# Strip constriction in a two-dimensional channel

At uniform temperature or uniform heat flux, a heated strip that covers only part of the end of a conducting channel has a larger thermal resistance than a strip that covers all of it. The excess is the constriction resistance $R_s$. This page derives it for a strip of uniform temperature and for a strip of uniform heat flux, and applies the second case to a row of laser emitters on a copper mount.

## Premises and notation

The channel fills $|x|<b$, $z>0$, $0<y<L$, where $z$ is the depth. The premises are:

1. The conductivity $k$ is constant, the state is steady, and there are no heat sources inside the solid.
2. The temperature $T$ does not depend on $y$, so that
$$\frac{\partial^2T}{\partial x^2}+\frac{\partial^2T}{\partial z^2}=0 .$$
3. The sides $x=\pm b$ are adiabatic.
4. A heat flow $Q>0$ enters through the strip $|x|<a$ of the face $z=0$. The rest of that face is adiabatic.
5. $T$ is bounded at the strip edges, and its gradient is bounded at large depth.

The strip has width $2a$, the channel has width $2b$, and $\varepsilon=a/b$ with $0<\varepsilon<1$. Heat flux is counted positive in the direction of increasing $z$.

## What the constriction resistance means

Let $\bar T(z)$ be the mean of $T$ over the section at depth $z$. Integrating the Laplace equation over $x$ gives
$$\frac{d^2\bar T}{dz^2}=-\frac{1}{2b}\left[\frac{\partial T}{\partial x}\right]_{-b}^{b}=0,$$
because the sides are adiabatic. So $\bar T$ is linear in $z$. Every section carries the heat flow $Q$, which means $-2bLk\,d\bar T/dz=Q$. Hence
$$\bar T(z)=T_0-\frac{Qz}{2bkL},$$
where $T_0$ is the mean temperature of the whole face $z=0$.

Let $T_c$ be the mean temperature of the strip. The constriction resistance and its dimensionless form are defined by
$$R_s=\frac{T_c-T_0}{Q},\qquad \psi=kLR_s .$$
The resistance between the strip and the section at depth $z$, both taken at their mean temperatures, is then
$$\frac{T_c-\bar T(z)}{Q}=\frac{z}{2bkL}+R_s .$$
The first term belongs to one-dimensional conduction, and the second does not depend on $z$.

## Isothermal strip: conformal mapping

Now the strip has the uniform temperature $T_c$. Put $\zeta=x+iz$ and
$$w=\sin\frac{\pi\zeta}{2b}=\sin\frac{\pi x}{2b}\cosh\frac{\pi z}{2b}+i\cos\frac{\pi x}{2b}\sinh\frac{\pi z}{2b}.$$
This function maps the channel one-to-one onto the upper half plane. The face $z=0$ goes to $-1<w<1$, and the sides go to the real axis beyond $\pm1$. The strip goes to the segment $-s<w<s$ with
$$s=\sin\frac{\pi\varepsilon}{2}.$$
The adiabatic part of the boundary becomes the rest of the real axis.

A second sine maps the half plane back to a half strip. Define $\Omega=u+iv$ by
$$w=s\sin\Omega,\qquad |u|<\frac{\pi}{2},\quad v>0 .$$
The segment $-s<w<s$ corresponds to $v=0$, and the rest of the real axis corresponds to $u=\pm\pi/2$. In the $\Omega$ plane the isothermal strip therefore covers the full end of the channel, and the solution is one-dimensional:
$$T=T_c-Cv .$$
This satisfies the conditions for three reasons:

- $v$ is the imaginary part of an analytic function of $\zeta$, so it is harmonic in $x$ and $z$.
- $v=0$ on the strip.
- $\partial v/\partial u=0$ at $u=\pm\pi/2$, and a conformal map preserves a vanishing normal derivative along smooth parts of the boundary.

The field can be written out. Since $|\sin\Omega\pm1|=\cosh v\pm\sin u$, adding the two distances gives
$$\cosh v=\frac{|w+s|+|w-s|}{2s}.$$

**Behaviour at large depth.** For large $v$, $|\sin\Omega|$ approaches $e^{v}/2$. For large $z$, $|\sin(\pi\zeta/2b)|$ approaches $e^{\pi z/2b}/2$. The relation $\sin(\pi\zeta/2b)=s\sin\Omega$ then gives
$$v\to\frac{\pi z}{2b}+\ln\frac1s .$$
So $T$ approaches $T_c-C\ln(1/s)-C\pi z/(2b)$. Its section mean has to agree with the linear law for $\bar T$. The slopes give
$$\frac{C\pi}{2b}=\frac{Q}{2bkL}\quad\Rightarrow\quad C=\frac{Q}{\pi kL},$$
and the constants give $T_c-T_0=C\ln(1/s)$. Therefore
$$\boxed{\;\psi_T=kLR_{s,T}=\frac1\pi\ln\frac{1}{\sin(\pi\varepsilon/2)}\;}$$

**Flux on the strip.** The Cauchy–Riemann equation $\partial v/\partial z=\partial u/\partial x$ gives the flux $q_T=kC\,\partial u/\partial x$ at $z=0$. There $\sin(\pi x/2b)=s\sin u$, and differentiation yields
$$q_T(x)=\frac{Q}{2bL}\,\frac{\cos(\pi x/2b)}{\sqrt{s^2-\sin^2(\pi x/2b)}} .$$
This flux diverges at the strip edges. Its integral is finite: $q_T\,dx=(Q/\pi L)\,du$, and $u$ runs over an interval of length $\pi$, so the total heat flow is $Q$.

## Any even flux: Fourier series

Let the flux $q(x)$ on the strip be prescribed, with $q(-x)=q(x)$ and $q=0$ outside the strip. Separation of variables with adiabatic sides gives
$$T=T_0-\frac{Qz}{2bkL}+\sum_{n=1}^{\infty}A_n\cos\frac{n\pi x}{b}\,e^{-n\pi z/b}.$$
Terms that grow with $z$ are excluded by the bounded gradient. At $z=0$ the flux $-k\,\partial T/\partial z$ has the cosine coefficients $kA_nn\pi/b$. They must equal $(1/b)\int_{-b}^{b}q\cos(n\pi x/b)\,dx$, so
$$A_n=\frac{1}{n\pi k}\,\hat q_n,\qquad \hat q_n=\int_{-a}^{a}q(x)\cos\frac{n\pi x}{b}\,dx .$$

## Isoflux strip

For a uniform flux, $q=Q/(2aL)$ and
$$\hat q_n=\frac{Q}{L}\,\frac{\sin(n\pi\varepsilon)}{n\pi\varepsilon},\qquad A_n=\frac{Q}{kL}\,\frac{\sin(n\pi\varepsilon)}{n^2\pi^2\varepsilon}.$$
The strip temperature now varies with $x$, and $T_c$ is its mean. The mean of $\cos(n\pi x/b)$ over the strip is $\sin(n\pi\varepsilon)/(n\pi\varepsilon)$. Multiplying by $A_n$ and summing gives
$$\boxed{\;\psi_q=kLR_{s,q}=\frac{1}{\pi^3\varepsilon^2}\sum_{n=1}^{\infty}\frac{\sin^2(n\pi\varepsilon)}{n^3}\;}$$

Both results tend to zero as $\varepsilon\to1$, where the strip covers the whole end. In the series this follows from $\sin(n\pi)=0$, since the terms are bounded by $1/n^3$ and the limit may be taken term by term.

**Integral form.** Direct integration shows that
$$\frac{\sin^2(n\pi\varepsilon)}{n^2}=2\pi^2\varepsilon^2\int_0^1(1-r)\cos(2\pi n\varepsilon r)\,dr .$$
We also use the Fourier series
$$\sum_{n=1}^{\infty}\frac{\cos n\varphi}{n}=-\ln\left(2\sin\frac{\varphi}{2}\right),\qquad 0<\varphi<2\pi .$$
Its sum is square-integrable, so it may be integrated term by term against the bounded factor $1-r$. With $\varphi=2\pi\varepsilon r$ this gives
$$\psi_q=-\frac2\pi\int_0^1(1-r)\ln\left[2\sin(\pi\varepsilon r)\right]dr .$$

## Cross-check of the isothermal result

The Fourier solution also applies to the flux $q_T$. It must then return $\psi_T$ at the strip centre. For $x=0$ and $z>0$ the exponential factors allow the sum and the integral to be exchanged. Letting $z\to0$ and using the same cosine series gives
$$T(0,0)-T_0=-\frac{1}{\pi k}\int_{-a}^{a}q_T(x)\,\ln\left(2\sin\frac{\pi|x|}{2b}\right)dx .$$
Insert $q_T\,dx=(Q/\pi L)\,du$ and $\sin(\pi|x|/2b)=s|\sin u|$:
$$T(0,0)-T_0=-\frac{Q}{\pi^2kL}\int_{-\pi/2}^{\pi/2}\ln(2s|\sin u|)\,du .$$
Because $\int_{-\pi/2}^{\pi/2}\ln|\sin u|\,du=-\pi\ln2$, the right-hand side is $(Q/\pi kL)\ln(1/s)$. This agrees with the conformal mapping.

## The isoflux value is the larger one

Write $\Theta=T(x,0)-T_0$ for the temperature excess on the face. For two even fluxes $f$ and $g$ on the strip, the Fourier solution gives
$$\int_{-a}^{a} f\,\Theta_g\,dx=\frac{1}{\pi k}\sum_{n=1}^{\infty}\frac{\hat f_n\hat g_n}{n}.$$
This expression is symmetric in $f$ and $g$, and it is not negative for $f=g$.

Let $q_u$ be the uniform flux and $g=q_u-q_T$. Both fluxes carry the same $Q$, so $\int g\,dx=0$. Expanding the quadratic form yields
$$\int q_u\Theta_u\,dx=\int q_T\Theta_T\,dx+2\int g\,\Theta_T\,dx+\int g\,\Theta_g\,dx .$$
The middle term vanishes, because $\Theta_T$ is constant on the strip. The last term is positive: $g$ is even, has zero mean and is not zero, so at least one $\hat g_n$ differs from zero.

For the uniform flux, $L\int q_u\Theta_u\,dx=Q^2R_{s,q}$, since weighting by a uniform flux gives the plain mean. For the isothermal strip, $L\int q_T\Theta_T\,dx=Q^2R_{s,T}$. Hence
$$R_{s,q}>R_{s,T}\qquad\text{for }0<\varepsilon<1 .$$

## Narrow strips

For $\varepsilon\to0$, replace each sine by its argument. The isothermal formula becomes
$$\psi_T\to\frac1\pi\ln\frac{2}{\pi\varepsilon}.$$
In the integral for $\psi_q$ the logarithm becomes $\ln(2\pi\varepsilon)+\ln r$. With $\int_0^1(1-r)\,dr=1/2$ and $\int_0^1(1-r)\ln r\,dr=-3/4$,
$$\psi_q\to\frac1\pi\left[\frac32-\ln(2\pi\varepsilon)\right].$$
Both grow logarithmically as the strip narrows. Their difference tends to the constant $(3/2-2\ln2)/\pi$, which is 0.0362.

The width ratio $\varepsilon$ is varied on a logarithmic axis in the plot, which shows $\psi_q$ and $\psi_T$ for the deep channel together with their narrow-strip limits. For narrow strips each full result follows its straight limiting line, with the isoflux curve above the isothermal one. For wide strips the limits fall below the full results and become negative, while $\psi_q$ and $\psi_T$ tend to zero.

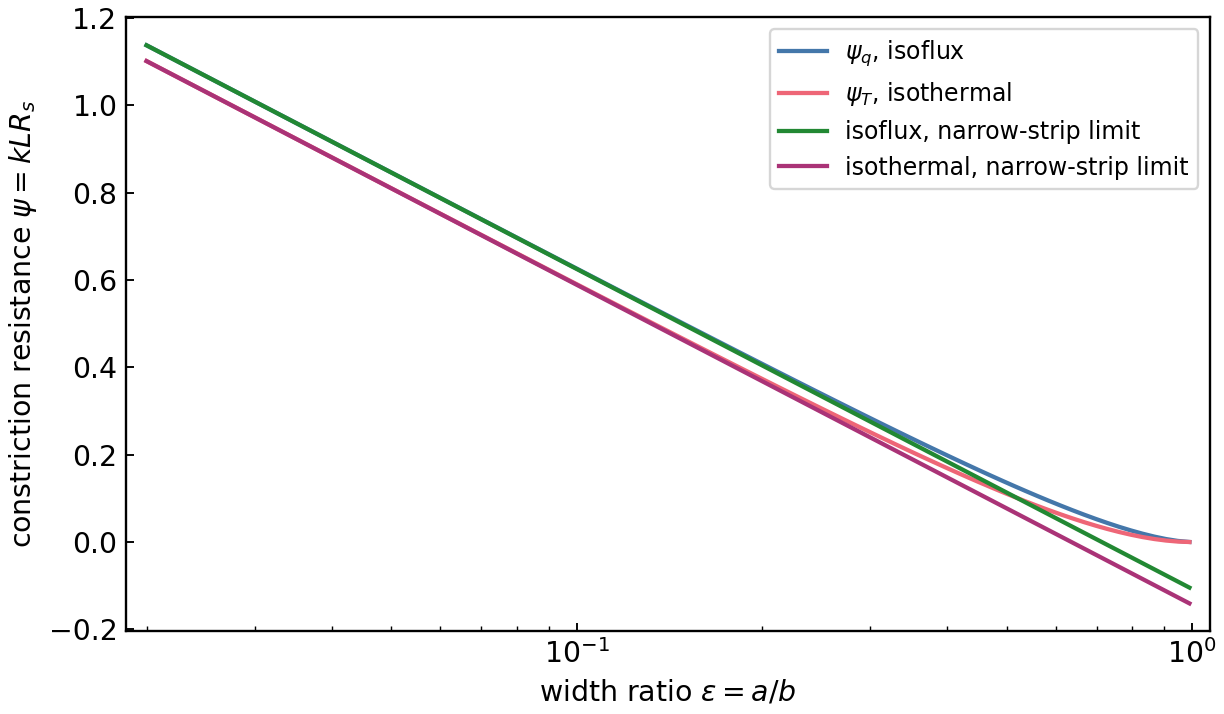

## A periodic row on a mount of finite thickness

Consider equal strips at pitch $2b$, each delivering the same heat flow with uniform flux. The planes midway between neighbouring strips are mirror planes, so no heat crosses them. Each strip therefore has its own channel of width $2b$. A finite row behaves in the same way if the mount ends half a pitch beyond the outer strips and its side walls are adiabatic.

Let the mount have thickness $t$ and a base at the uniform temperature $T_b$. The solution for one channel is
$$T=T_b+\frac{Q(t-z)}{2bkL}+\sum_{n=1}^{\infty}A_n\cos\frac{n\pi x}{b}\,\frac{\sinh[n\pi(t-z)/b]}{\cosh(n\pi t/b)}.$$
It equals $T_b$ at $z=t$. At $z=0$ each term has the same flux as in the deep channel, so the $A_n$ are unchanged. The surface value of each term acquires the factor $\tanh(n\pi t/b)$. The resistance from strip to base is thus
$$R=\frac{t}{2bkL}+\frac{1}{kL\,\pi^3\varepsilon^2}\sum_{n=1}^{\infty}\frac{\sin^2(n\pi\varepsilon)}{n^3}\tanh\frac{n\pi t}{b}.$$
Every factor lies between $\tanh(\pi t/b)$ and 1. Since $1-\tanh y=2/(e^{2y}+1)<2e^{-2y}$, replacing the sum by that of the deep channel overestimates the constriction term by less than the deep-channel constriction term times $2e^{-2\pi t/b}$.

## Numerical illustration: a diode laser bar on copper

A bar has emitters of width $2a=$ 100 µm at a pitch $2b=$ 500 µm. Each emitter is $L=$ 2 mm long and sends $Q=$ 4 W of heat into the mount. The mount is $t=$ 1 mm thick. It is a model of a copper block with an assumed conductivity $k=$ 400 W/(m K), so the resistances below are those of the model.

The premises above are applied as follows: the flux under each emitter is uniform, the front and back walls of the mount are adiabatic, the side walls lie half a pitch beyond the outer emitters and are adiabatic, and the base is isothermal.

The width ratio is $\varepsilon=$ 0.200. The thickness correction, as a fraction of the deep-channel constriction term, is below 2.4 × 10⁻¹¹, so the deep-channel value $\psi_q$ is used. Its series is cut after $N=$ 1000 terms. The omitted part of the sum is smaller than $\int_N^\infty n^{-3}\,dn=1/(2N^2)$.

| Quantity | Value |
|---|---|
| $\psi_q$, uniform flux | 0.408 |
| $\psi_T$, isothermal strip in a deep channel | 0.374 |
| $R_{s,q}=\psi_q/(kL)$ | 0.510 K/W |
| $R_{s,T}=\psi_T/(kL)$ | 0.467 K/W |
| One-dimensional part $t/(2bkL)$ | 2.50 K/W |
| Strip to base, uniform flux | 3.01 K/W |

The mean emitter footprint is 12.0 K above the base. Of this, 2.04 K comes from the constriction and 10.0 K from one-dimensional conduction through the mount.